# Hydrostatic tension left in a line after complete shear creep

**Model and conventions.** A long circular metal line of radius $a$ is bonded to an unbounded matrix. Both are free of stress at the temperature $T_0$ and are then cooled by $\Delta T=T_0-T>0$. The expansion coefficient of the line exceeds that of the matrix by $\Delta\alpha>0$, and both coefficients are constant. Strains are small and normal stresses are positive in tension.

All strains are counted from the matrix as it would be after free contraction to $T$. In this frame a free line would have the strain $-e_0$ in every direction, with

$$e_0=\Delta\alpha\,\Delta T .$$

The matrix is isotropic and elastic with shear modulus $G_m$. It fixes the axial strain, so the total axial strain of line and matrix is zero. The line is isotropic with bulk modulus $B$ and shear modulus $G$. Its creep conserves volume and is uniform over the line.

## Problem 1. Response of the matrix

The line acquires the total transverse strain $\varepsilon_t$, so its surface moves by $u(a)=\varepsilon_t a$. Find the radial stress at the interface.

**Solution.** With zero axial strain and axial symmetry, radial equilibrium in the matrix reads

$$u''+\frac{u'}{r}-\frac{u}{r^2}=0,\qquad u=C_1r+\frac{C_2}{r}.$$

The strain vanishes far from the line, hence $C_1=0$. The surface condition gives $C_2=\varepsilon_t a^2$. The radial and hoop strains are then

$$\varepsilon_{rr}=-\varepsilon_t\frac{a^2}{r^2},\qquad \varepsilon_{\theta\theta}=+\varepsilon_t\frac{a^2}{r^2}.$$

Their sum is zero, so the matrix changes shape but not volume, and its bulk modulus drops out. Hooke's law leaves $\sigma_{rr}=2G_m\varepsilon_{rr}$, and at $r=a$

$$\boxed{\sigma_r=-2G_m\,\varepsilon_t}$$

A line that shrinks ($\varepsilon_t<0$) is pulled outward by the matrix.

## Problem 2. Stress in the line at a given creep strain

The line has crept by $c$ along its axis. Find $\varepsilon_t$, the stress difference $D=\sigma_z-\sigma_r$ and the mean stress $\sigma_m=(\sigma_z+2\sigma_r)/3$.

**Solution.** Conservation of volume makes the transverse creep strain $-c/2$. The elastic strain is the total strain minus the free thermal strain minus the creep strain:

$$e_z=e_0-c,\qquad e_t=\varepsilon_t+e_0+\frac c2 .$$

These strains are uniform, so the stress in the line is uniform and in equilibrium. With $\lambda=B-\tfrac23G$, Hooke's law gives

$$\sigma_r=2(\lambda+G)e_t+\lambda e_z,\qquad D=2G(e_z-e_t).$$

The radial stress is continuous at the interface, so it equals $-2G_m\varepsilon_t$. Inserting the elastic strains and using $3\lambda+2G=3B$,

$$2(\lambda+G+G_m)\,\varepsilon_t=-3Be_0-Gc .$$

Define $M=\lambda+G+G_m=B+\tfrac13G+G_m$. Then

$$\varepsilon_t=-\frac{3Be_0+Gc}{2M}.$$

For the stress difference, $e_z-e_t=-\varepsilon_t-\tfrac32c$, and $3M-G=3(B+G_m)$. Therefore

$$\boxed{D=\frac{3G}{M}\left[Be_0-(B+G_m)c\right]}$$

The mean stress is $B$ times the elastic volume strain $e_z+2e_t=3e_0+2\varepsilon_t$, from which $c$ has cancelled except through $\varepsilon_t$:

$$\boxed{\sigma_m=\frac{B}{M}\left[(G+3G_m)e_0-Gc\right]}$$

## Problem 3. The initial elastic state

Find the mean stress and the stress difference when the line has cooled without creep or plastic flow.

**Solution.** Set $c=0$:

$$\sigma_{m,0}=\frac{Be_0(G+3G_m)}{B+\tfrac13G+G_m},\qquad D_0=\frac{3GBe_0}{B+\tfrac13G+G_m}.$$

Both are positive. The line is in tension, and the axial tension exceeds the radial tension. This difference drives creep with a positive axial strain and a negative transverse strain.

## Problem 4. The state after complete shear creep

Creep continues until no deviatoric stress remains. Find the remaining tension $\sigma_\infty$, and confirm it by a balance of volumes.

**Solution.** The condition $D=0$ fixes one creep strain,

$$c_\infty=\frac{B}{B+G_m}\,e_0 .$$

Inserted in the mean stress of Problem 2, it gives

$$\sigma_\infty=\frac{Be_0}{M}\,\frac{(G+3G_m)(B+G_m)-GB}{B+G_m}.$$

The numerator of the second fraction is $G_m(3B+G+3G_m)=3G_mM$. Hence

$$\boxed{\sigma_\infty=3\,\Delta\alpha\,\Delta T\,\frac{B\,G_m}{B+G_m}}$$

**Volume balance.** In the final state all normal stresses in the line equal $\sigma_\infty$. Creep contributes no volume, so the elastic volume strain is

$$\frac{\sigma_\infty}{B}=3e_0+2\varepsilon_t .$$

The matrix requires $\varepsilon_t=-\sigma_\infty/(2G_m)$. Together,

$$\sigma_\infty\left(\frac1B+\frac1{G_m}\right)=3e_0,$$

which is the same result. The shear modulus of the line and its radius are absent. The creep law is absent too, because the condition $D=0$ and the volume balance do not contain it.

## Problem 5. Approach to the final state

Let the line creep as a linear viscous solid of constant shear viscosity $\eta$, starting from $c=0$ at $t=0$. Show that it reaches the state of Problem 4, and find the time constant.

**Solution.** The axial deviatoric stress is $\tfrac23D$. The linear law sets the creep rate equal to the deviatoric stress over $2\eta$, so

$$\frac{dc}{dt}=\frac{D}{3\eta}=\frac{G(B+G_m)}{\eta M}\,(c_\infty-c).$$

The solution is

$$c(t)=c_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\eta\,M}{G(B+G_m)} .$$

Since $\sigma_m$ is linear in $c$,

$$\sigma_m(t)=\sigma_\infty+(\sigma_{m,0}-\sigma_\infty)\,e^{-t/\tau}.$$

The stress difference decays to zero, while the mean stress decays to the positive value $\sigma_\infty$.

## Problem 6. Fraction of the initial mean stress that survives

Find $\sigma_\infty/\sigma_{m,0}$ in general, and then for a line and a matrix with equal elastic constants and Poisson ratio $\nu$.

**Solution.** Dividing the results of Problems 4 and 3,

$$\frac{\sigma_\infty}{\sigma_{m,0}}=\frac{3G_m\left(B+\tfrac13G+G_m\right)}{(B+G_m)(G+3G_m)} .$$

The denominator exceeds the numerator by $BG$, so the ratio is below 1 for every positive set of moduli. For $G_m=G$ it becomes

$$\frac{\sigma_\infty}{\sigma_{m,0}}=\frac{3B+4G}{4(B+G)} .$$

Now insert $B=\dfrac{2G(1+\nu)}{3(1-2\nu)}$:

$$3B+4G=\frac{6G(1-\nu)}{1-2\nu},\qquad B+G=\frac{G(5-4\nu)}{3(1-2\nu)} .$$

The common factors cancel and

$$\boxed{\frac{\sigma_\infty}{\sigma_{m,0}}=\frac{9(1-\nu)}{2(5-4\nu)}}$$

The derivative with respect to $\nu$ is $-9/[2(5-4\nu)^2]$, which is negative. The ratio falls from $9/10$ at $\nu=0$ towards $3/4$ as $\nu\to1/2$. In this range of $\nu$, complete shear creep removes at most a quarter of the initial mean tension.

## Problem 7. Void volume that releases the tension

A void opens in the line. Metal can now move along the line at conserved stress-free volume until the line carries no stress. The void surface is free of traction. Find the void volume as a fraction $f$ of the line volume.

**Solution.** With $\sigma_r=0$, Problem 1 gives $\varepsilon_t=0$. The channel in the matrix regains its volume $V$ of the chosen frame. The stress-free metal fills $V(1-3e_0)$ to first order in $e_0$. The rest is void:

$$f=3e_0=\frac{\sigma_\infty}{B}+\frac{\sigma_\infty}{G_m}.$$

The first term is the elastic contraction of the metal when its tension vanishes. The second is the widening of the channel when the matrix springs back. The share of the matrix in the void volume is

$$\frac{\sigma_\infty/G_m}{3e_0}=\frac{B}{B+G_m}.$$

## Problem 8. Copper line in an oxide

A copper line in a model silicon oxide is free of stress at 400 °C, is cooled to 250 °C and is held there until shear creep is complete. Find the remaining tension, compare it with the initial mean stress, and find the void volume that would release it.

**Data.** The oxide has an assumed shear modulus of 30 GPa and an assumed expansion coefficient of 0.5 ppm/K. The copper data are compiled values:

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 168.3 GPa | Blaschke, room temperature |
| $C_{12}$ | 121.2 GPa | Blaschke, room temperature |
| $C_{44}$ | 75.7 GPa | Blaschke, room temperature |
| Linear expansion | 16.5 ppm/K | Kaye and Laby Online (NPL), 293 K |

The model assumes that these copper values hold unchanged between the two process temperatures. The stresses below are therefore results of the model.

**Solution.**

*Misfit.* The cooling step is $\Delta T=$ 150 K and the difference in expansion is $\Delta\alpha=$ 16 ppm/K. This gives $e_0=$ 0.240 percent.

*Bulk modulus.* Under hydrostatic stress a cubic crystal strains equally in all directions, whatever its orientation. Its bulk modulus is

$$B=\frac{C_{11}+2C_{12}}{3},$$

which is 137 GPa.

*Remaining tension.* Problem 4 gives

$$\sigma_\infty=3e_0\frac{BG_m}{B+G_m},$$

which is **177 MPa**. The axial creep strain needed to reach this state is $c_\infty=$ 0.197 percent.

*Initial mean stress.* This quantity also needs the shear modulus of the line. Take the line as a polycrystal of randomly oriented grains, homogenised to an isotropic solid. Its shear modulus then lies between the Reuss and Voigt bounds,

$$\frac{5}{G_R}=\frac{4}{C_{11}-C_{12}}+\frac{3}{C_{44}},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

They are 40.1 GPa and 54.8 GPa. With $x=\tfrac13G+G_m$, the initial mean stress of Problem 3 is $3Be_0\,x/(B+x)$, which rises with $G$. The two bounds on $G$ therefore bound the stress:

| Shear modulus of the line | Initial mean stress | Surviving fraction |
|---|---|---|
| $G_R$ | 237 MPa | 0.747 |
| $G_V$ | 257 MPa | 0.689 |

The oxide shear modulus lies below both bounds for copper. The fraction must therefore come from the general ratio of Problem 6 and not from its form for equal constants.

The plot below shows the initial mean stress for both bounds on $G$ and the remaining tension $\sigma_\infty$ against the shear modulus of the matrix, with the copper data and the misfit $e_0=$ 0.240 percent held fixed. The remaining tension starts from zero at $G_m=0$, where the initial mean stress is already positive. As the matrix becomes stiffer all three curves rise and the gap between initial and remaining tension narrows, so a larger fraction survives the creep.

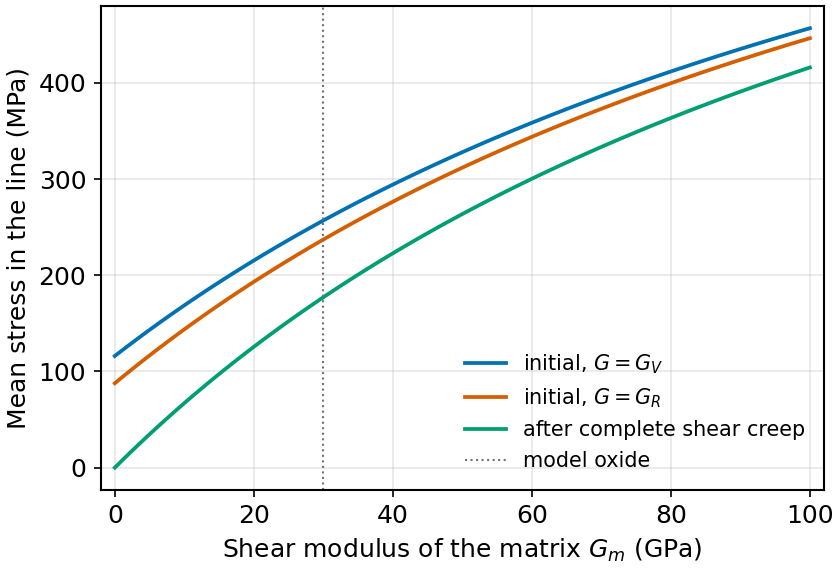

*Void volume.* By Problem 7 the void that releases the tension takes up $f=3e_0=$ 0.720 percent of the line volume. The elastic return of the oxide supplies the fraction 0.820 of it, and the contraction of the copper supplies the rest.

**Answer.** After complete shear creep at 250 °C the model line has no shear stress left, but it retains a hydrostatic tension of 177 MPa.